# Kinetic and interaction energy from local quantities

When the self-energy of the Hubbard model is local, the kinetic energy and the interaction energy per site are Matsubara sums over the local Green function, the self-energy and the hybridization function.

## Premises and conventions

Units are such that $\hbar=k_B=1$. The temperature is $T=1/\beta>0$, and the Matsubara frequencies are $\omega_n=(2n+1)\pi T$. A sum over $n$ without limits runs over all integers, and $\bar\sigma$ is the spin opposite to $\sigma$.

**P1. Model.** The system is in grand-canonical equilibrium with

$$K=H-\mu\hat N=\sum_{ij\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}-\mu\sum_{i\sigma}n_{i\sigma}.$$

The hopping matrix $\mathbf h$ is real and symmetric, has a bounded spectrum, and has $h_{ii}=0$.

**P2. State.** All sites are equivalent, both in the lattice and in the state. There are no pairing or spin-flip averages. The occupations $\nu_\sigma=\langle n_{i\sigma}\rangle$ may differ between the two spins.

With $c(\tau)=e^{\tau K}c\,e^{-\tau K}$, the Green function and its transform are

$$G_{ij\sigma}(\tau)=-\langle \mathcal T_\tau\, c_{i\sigma}(\tau)c^\dagger_{j\sigma}(0)\rangle,\qquad G_{ij\sigma}(i\omega_n)=\int_0^\beta d\tau\,e^{i\omega_n\tau}G_{ij\sigma}(\tau).$$

Bold letters denote matrices in the site indices. The self-energy, Hartree term included, is defined by the Dyson equation

$$\left[(i\omega_n+\mu)\mathbf 1-\mathbf h-\boldsymbol\Sigma_\sigma\right]\mathbf G_\sigma=\mathbf 1. \tag{1}$$

**P3. Locality.** As the defining premise of dynamical mean-field theory, $\Sigma_{ij\sigma}(i\omega_n)=\delta_{ij}\Sigma_\sigma(i\omega_n)$.

The local Green function is $G_\sigma=G_{ii\sigma}$. The hybridization function $\Delta_\sigma$ is defined by

$$G_\sigma^{-1}=\zeta_\sigma-\Delta_\sigma,\qquad \zeta_\sigma=i\omega_n+\mu-\Sigma_\sigma. \tag{2}$$

The energy per site is $E_{\rm kin}+Ud$, where the kinetic energy and the double occupancy are

$$E_{\rm kin}=\sum_{j\sigma}h_{ij}\langle c^\dagger_{i\sigma}c_{j\sigma}\rangle,\qquad d=\langle n_{i\uparrow}n_{i\downarrow}\rangle .$$

## Statement

Under P1–P3 the following relations hold at any filling. All functions in the sums are taken at $i\omega_n$.

**Kinetic energy.** Per site and for both spins together,

$$E_{\rm kin}=T\sum_{n,\sigma}\Delta_\sigma G_\sigma=T\sum_{n,\sigma}\left[(i\omega_n+\mu-\Sigma_\sigma)G_\sigma-1\right]. \tag{3}$$

The sum converges absolutely.

**Bethe lattice.** Take a tree with coordination number $z\to\infty$ and nearest-neighbour elements $h_{ij}=-t_*/\sqrt z$. In the paramagnetic state, $G_\uparrow=G_\downarrow=G$, and

$$E_{\rm kin}=2t_*^2\,T\sum_n G(i\omega_n)^2. \tag{4}$$

**Interaction energy.** For either spin $\sigma$, with no sum over spin,

$$Ud=T\sum_n\Sigma_\sigma G_\sigma\,e^{i\omega_n0^+}. \tag{5}$$

The factor $e^{i\omega_n0^+}$ means that the sum is done with $e^{i\omega_n\eta}$ and that $\eta\to0^+$ is taken afterwards. An equivalent, absolutely convergent form is

$$Ud=\frac{U\nu_{\bar\sigma}}{2}+2T\sum_{n\ge0}\operatorname{Re}\left[\Sigma_\sigma G_\sigma\right]. \tag{6}$$

## Proof

### Step 1. The kinetic energy as an equal-time limit

At $\tau=0^-$, time ordering moves the creation operator to the left and supplies a minus sign. Hence $G_{ji\sigma}(0^-)=\langle c^\dagger_{i\sigma}c_{j\sigma}\rangle$. The inverse transform is $G(\tau)=T\sum_n e^{-i\omega_n\tau}G(i\omega_n)$, so

$$E_{\rm kin}=\sum_{j\sigma}h_{ij}G_{ji\sigma}(0^-)=T\sum_{n,\sigma}(\mathbf h\mathbf G_\sigma)_{ii}\,e^{i\omega_n0^+}. \tag{7}$$

By P3 the Dyson equation becomes $(\zeta_\sigma\mathbf 1-\mathbf h)\mathbf G_\sigma=\mathbf 1$. Its diagonal element is $\zeta_\sigma G_\sigma-(\mathbf h\mathbf G_\sigma)_{ii}=1$. Multiplying (2) by $G_\sigma$ gives $\zeta_\sigma G_\sigma-\Delta_\sigma G_\sigma=1$. Comparison of the two yields

$$(\mathbf h\mathbf G_\sigma)_{ii}=\zeta_\sigma G_\sigma-1=\Delta_\sigma G_\sigma. \tag{8}$$

The Green functions between different sites have thus been eliminated. Inserting (8) in (7) gives both forms of (3), so far with the factor $e^{i\omega_n0^+}$, which Step 3 removes.

### Step 2. The interaction energy from the equation of motion

The anticommutation relations give

$$[c_{i\sigma},K]=\sum_l h_{il}c_{l\sigma}-\mu c_{i\sigma}+U n_{i\bar\sigma}c_{i\sigma}.$$

The last term leads to the correlation function

$$F_{ij\sigma}(\tau)=-\langle\mathcal T_\tau\,(n_{i\bar\sigma}c_{i\sigma})(\tau)\,c^\dagger_{j\sigma}(0)\rangle .$$

Now differentiate $G_{ij\sigma}(\tau)$, using $\partial_\tau c=-[c,K]$. The step at $\tau=0$ in the time ordering contributes $-\delta(\tau)\langle\{c_{i\sigma},c^\dagger_{j\sigma}\}\rangle=-\delta(\tau)\delta_{ij}$. Therefore

$$\partial_\tau\mathbf G_\sigma(\tau)=-\delta(\tau)\mathbf 1-(\mathbf h-\mu\mathbf 1)\mathbf G_\sigma(\tau)-U\mathbf F_\sigma(\tau).$$

The transform replaces $\partial_\tau$ by $-i\omega_n$, which gives

$$\left[(i\omega_n+\mu)\mathbf 1-\mathbf h\right]\mathbf G_\sigma=\mathbf 1+U\mathbf F_\sigma .$$

Subtracting (1) leaves $\boldsymbol\Sigma_\sigma\mathbf G_\sigma=U\mathbf F_\sigma$. By P3 the diagonal element of the matrix product is a product of local functions:

$$\Sigma_\sigma G_\sigma=UF_{ii\sigma}(i\omega_n). \tag{9}$$

Since $n_{i\bar\sigma}$ commutes with the operators of spin $\sigma$, the equal-time limit is

$$F_{ii\sigma}(0^-)=\langle c^\dagger_{i\sigma}n_{i\bar\sigma}c_{i\sigma}\rangle=\langle n_{i\sigma}n_{i\bar\sigma}\rangle=d .$$

Applying $T\sum_n e^{i\omega_n0^+}$ to (9) proves (5). Each spin separately gives the whole of $Ud$, so a version of (5) summed over spin carries a factor $1/2$.

### Step 3. High-frequency tails

Let $X(\tau)$ be antiperiodic and smooth on $0<\tau<\beta$. Integration by parts, with $e^{i\omega_n\beta}=-1$ and $X(\beta^-)=-X(0^-)$, gives

$$X(i\omega_n)=\frac{X(0^-)-X(0^+)}{i\omega_n}+O(\omega_n^{-2}).$$

For $G_\sigma$ the numerator is $\langle\{c_{i\sigma},c^\dagger_{i\sigma}\}\rangle=1$. For $F_{ii\sigma}$ it is $\langle\{n_{i\bar\sigma}c_{i\sigma},c^\dagger_{i\sigma}\}\rangle=\nu_{\bar\sigma}$. With (9) it follows that

$$\Sigma_\sigma G_\sigma=\frac{U\nu_{\bar\sigma}}{i\omega_n}+O(\omega_n^{-2}),\qquad \Sigma_\sigma=U\nu_{\bar\sigma}+O(\omega_n^{-1}). \tag{10}$$

**Kinetic sum.** By (10), $\zeta_\sigma=i\omega_n+O(1)$. Because $\mathbf h$ is bounded, $(\zeta_\sigma\mathbf 1-\mathbf h)^{-1}$ has a convergent geometric series at large $|\omega_n|$, and (8) becomes

$$\Delta_\sigma G_\sigma=\sum_{m\ge1}\frac{(\mathbf h^m)_{ii}}{\zeta_\sigma^{\,m}}=-\frac{\sum_j h_{ij}^2}{\omega_n^2}+O(\omega_n^{-3}). \tag{11}$$

The term $m=1$ vanishes because $h_{ii}=0$. The Matsubara sum therefore converges absolutely, and by dominated convergence the factor $e^{i\omega_n0^+}$ can be replaced by one. This completes the proof of (3).

**Interaction sum.** Here the $1/(i\omega_n)$ tail has to be summed separately. The function $1/(i\omega_n)$ is the transform of the antiperiodic function that equals $-1/2$ on $0<\tau<\beta$. That function equals $+1/2$ at $\tau=0^-$, so

$$T\sum_n\frac{e^{i\omega_n0^+}}{i\omega_n}=\frac12 .$$

Subtracting the tail in (5) and adding its sum back gives

$$Ud=\frac{U\nu_{\bar\sigma}}2+T\sum_n\left[\Sigma_\sigma G_\sigma-\frac{U\nu_{\bar\sigma}}{i\omega_n}\right],$$

where the bracket is absolutely summable by (10). The operator $K$ has real matrix elements in the occupation basis, so $F_{ii\sigma}(\tau)$ is real. By (9), the values of $\Sigma_\sigma G_\sigma$ at $\pm\omega_n$ are then complex conjugates. Pairing these frequencies cancels the subtracted term and leaves twice the real part, which proves (6).

### Step 4. The Bethe lattice

Let $\mathbf G^{(i)}$ be the inverse of $\zeta\mathbf 1-\mathbf h$ with row and column $i$ deleted; the spin index is dropped in the paramagnetic state. Block inversion (the Schur complement) gives

$$G^{-1}=\zeta-\sum_{jl}h_{ij}G^{(i)}_{jl}h_{li},$$

and by (2) the double sum is $\Delta$. Removing site $i$ from a tree leaves $z$ identical, disconnected branches. For neighbours $j$ and $l$ of $i$, therefore, $G^{(i)}_{jl}=\delta_{jl}G_c$, with one function $G_c$ common to all branches. Thus $\Delta=z\,(t_*^2/z)\,G_c=t_*^2G_c$.

The same inversion applies to the end site of a branch, which has $z-1$ remaining neighbours. The two equations are

$$G^{-1}=\zeta-t_*^2G_c,\qquad G_c^{-1}=\zeta-\left(1-\frac1z\right)t_*^2G_c .$$

Their right-hand sides coincide as $z\to\infty$. Hence $G_c=G$ and $\Delta=t_*^2G$. Inserting this in (3), with a factor 2 for spin, proves (4).

The same limit gives the quadratic equation $t_*^2G^2-\zeta G+1=0$. With $D=2t_*$, the root that behaves as $1/\zeta$ at large $|\zeta|$ is

$$G=\frac{2}{D^2}\left(\zeta-\sqrt{\zeta^2-D^2}\right). \tag{12}$$

The density of states of $\mathbf h$ is $-\operatorname{Im}G/\pi$ at $\zeta=\epsilon+i0^+$. It is a semicircle of half-width $D$:

$$\rho(\epsilon)=\frac{2}{\pi D^2}\sqrt{D^2-\epsilon^2},\qquad |\epsilon|\le D .$$

## Consequence for the isolated site

For $\mathbf h=0$, $U>0$ and $\mu=U/2$, the empty and doubly occupied states have Boltzmann weight 1, and each singly occupied state has weight $e^{U/2T}$. Thus $\nu_\sigma=1/2$. The commutator $[n_{\bar\sigma}c_\sigma,K]=(U/2)\,n_{\bar\sigma}c_\sigma$ closes the equation of motion of $F$, giving $(i\omega_n-U/2)F=1/2$. By (9),

$$\operatorname{Re}[\Sigma_\sigma G_\sigma]=-\frac{U^2/4}{\omega_n^2+U^2/4}.$$

With the partial-fraction series $T\sum_{n\ge0}(\omega_n^2+a^2)^{-1}=\tanh(a/2T)/(4a)$, equation (6) yields

$$d=\frac14\left(1-\tanh\frac{U}{4T}\right)=\frac{1}{2+2e^{U/2T}} .$$

This equals the probability of double occupancy read directly from the four weights.

## Numerical illustration: the free half-filled semicircle

Set $U=0$. By (9) the self-energy vanishes, and so does the interaction energy (5). Since $\rho$ is even, half filling means $\mu=0$, and $\zeta=i\omega_n$. For $x_n=\omega_n/D>0$, equation (12) gives $G=-(2i/D)\big(\sqrt{1+x_n^2}-x_n\big)$. The square of $G$ is even in frequency, so (4) becomes

$$E_{\rm kin}=-4T\sum_{n\ge0}\left(\sqrt{1+x_n^2}-x_n\right)^2. \tag{13}$$

As $T\to0$ the spacing $2\pi T/D$ of the $x_n$ vanishes and the sum becomes an integral. The substitution $x=\sinh s$ turns the bracket into $e^{-s}$:

$$E_{\rm kin}(0)=-\frac{2D}{\pi}\int_0^\infty e^{-2s}\cosh s\,ds=-\frac{2D}{\pi}\cdot\frac12\left(1+\frac13\right)=-\frac{4D}{3\pi}.$$

Filling the single-particle levels with the Fermi function gives an independent expression,

$$E_{\rm kin}=2\int_{-D}^{D}\frac{\epsilon\,\rho(\epsilon)}{e^{\epsilon/T}+1}\,d\epsilon . \tag{14}$$

At $T=0$ it equals $-(4/\pi D^2)(D^3/3)=-4D/(3\pi)$, in agreement with the Matsubara result.

At finite temperature, let $S_N$ be the right-hand side of (13) restricted to $n=0,\dots,N-1$. On the Bethe lattice $\sum_jh_{ij}^2=t_*^2=D^2/4$. Replacing the omitted terms by their leading form (11) gives the tail

$$R_N=-4T\sum_{n\ge N}\frac{D^2}{4\omega_n^2}=-\frac{D^2}{4\pi^2T}\,\psi'\!\left(N+\tfrac12\right),$$

where $\psi'(y)=\sum_{k\ge0}(k+y)^{-2}$ is the trigamma function.

For a model band with an assumed half-width $D$ = 1 eV, the ground-state value is $-4D/(3\pi)$ = -0.42441 eV. At $T$ = 0.05 eV the sums are:

| $N$ | $S_N$ (eV) | $R_N$ (eV) | $S_N+R_N$ (eV) |
|---|---|---|---|
| 10 | -0.36943 | -0.05062 | -0.42004 |
| 30 | -0.40237 | -0.01689 | -0.41925 |
| 100 | -0.41416 | -0.00507 | -0.41922 |

The band integral (14) at this temperature is -0.41922 eV, which lies 5.19 meV above the ground-state value. At $N=100$ the truncated sum alone misses 1.2 % of the integral, while $S_N+R_N$ reproduces it with a relative difference below $10^{-5}$.

The truncated sums $S_N$, plotted against temperature at $D$ = 1 eV, lie above the band integral (14) and move away from it on cooling, while the integral itself levels off at $-4D/(3\pi)$. With the tail added, ten terms already follow the integral closely as long as the cutoff frequency $2\pi NT$ is well above $D$. At lower temperatures the leading form (11) overestimates the magnitude of the omitted terms, and $S_{10}+R_{10}$ falls below the integral.

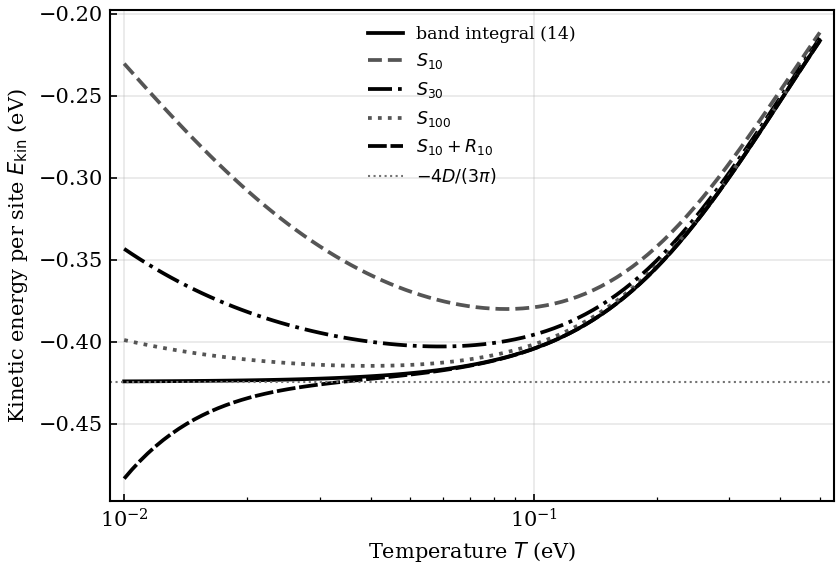

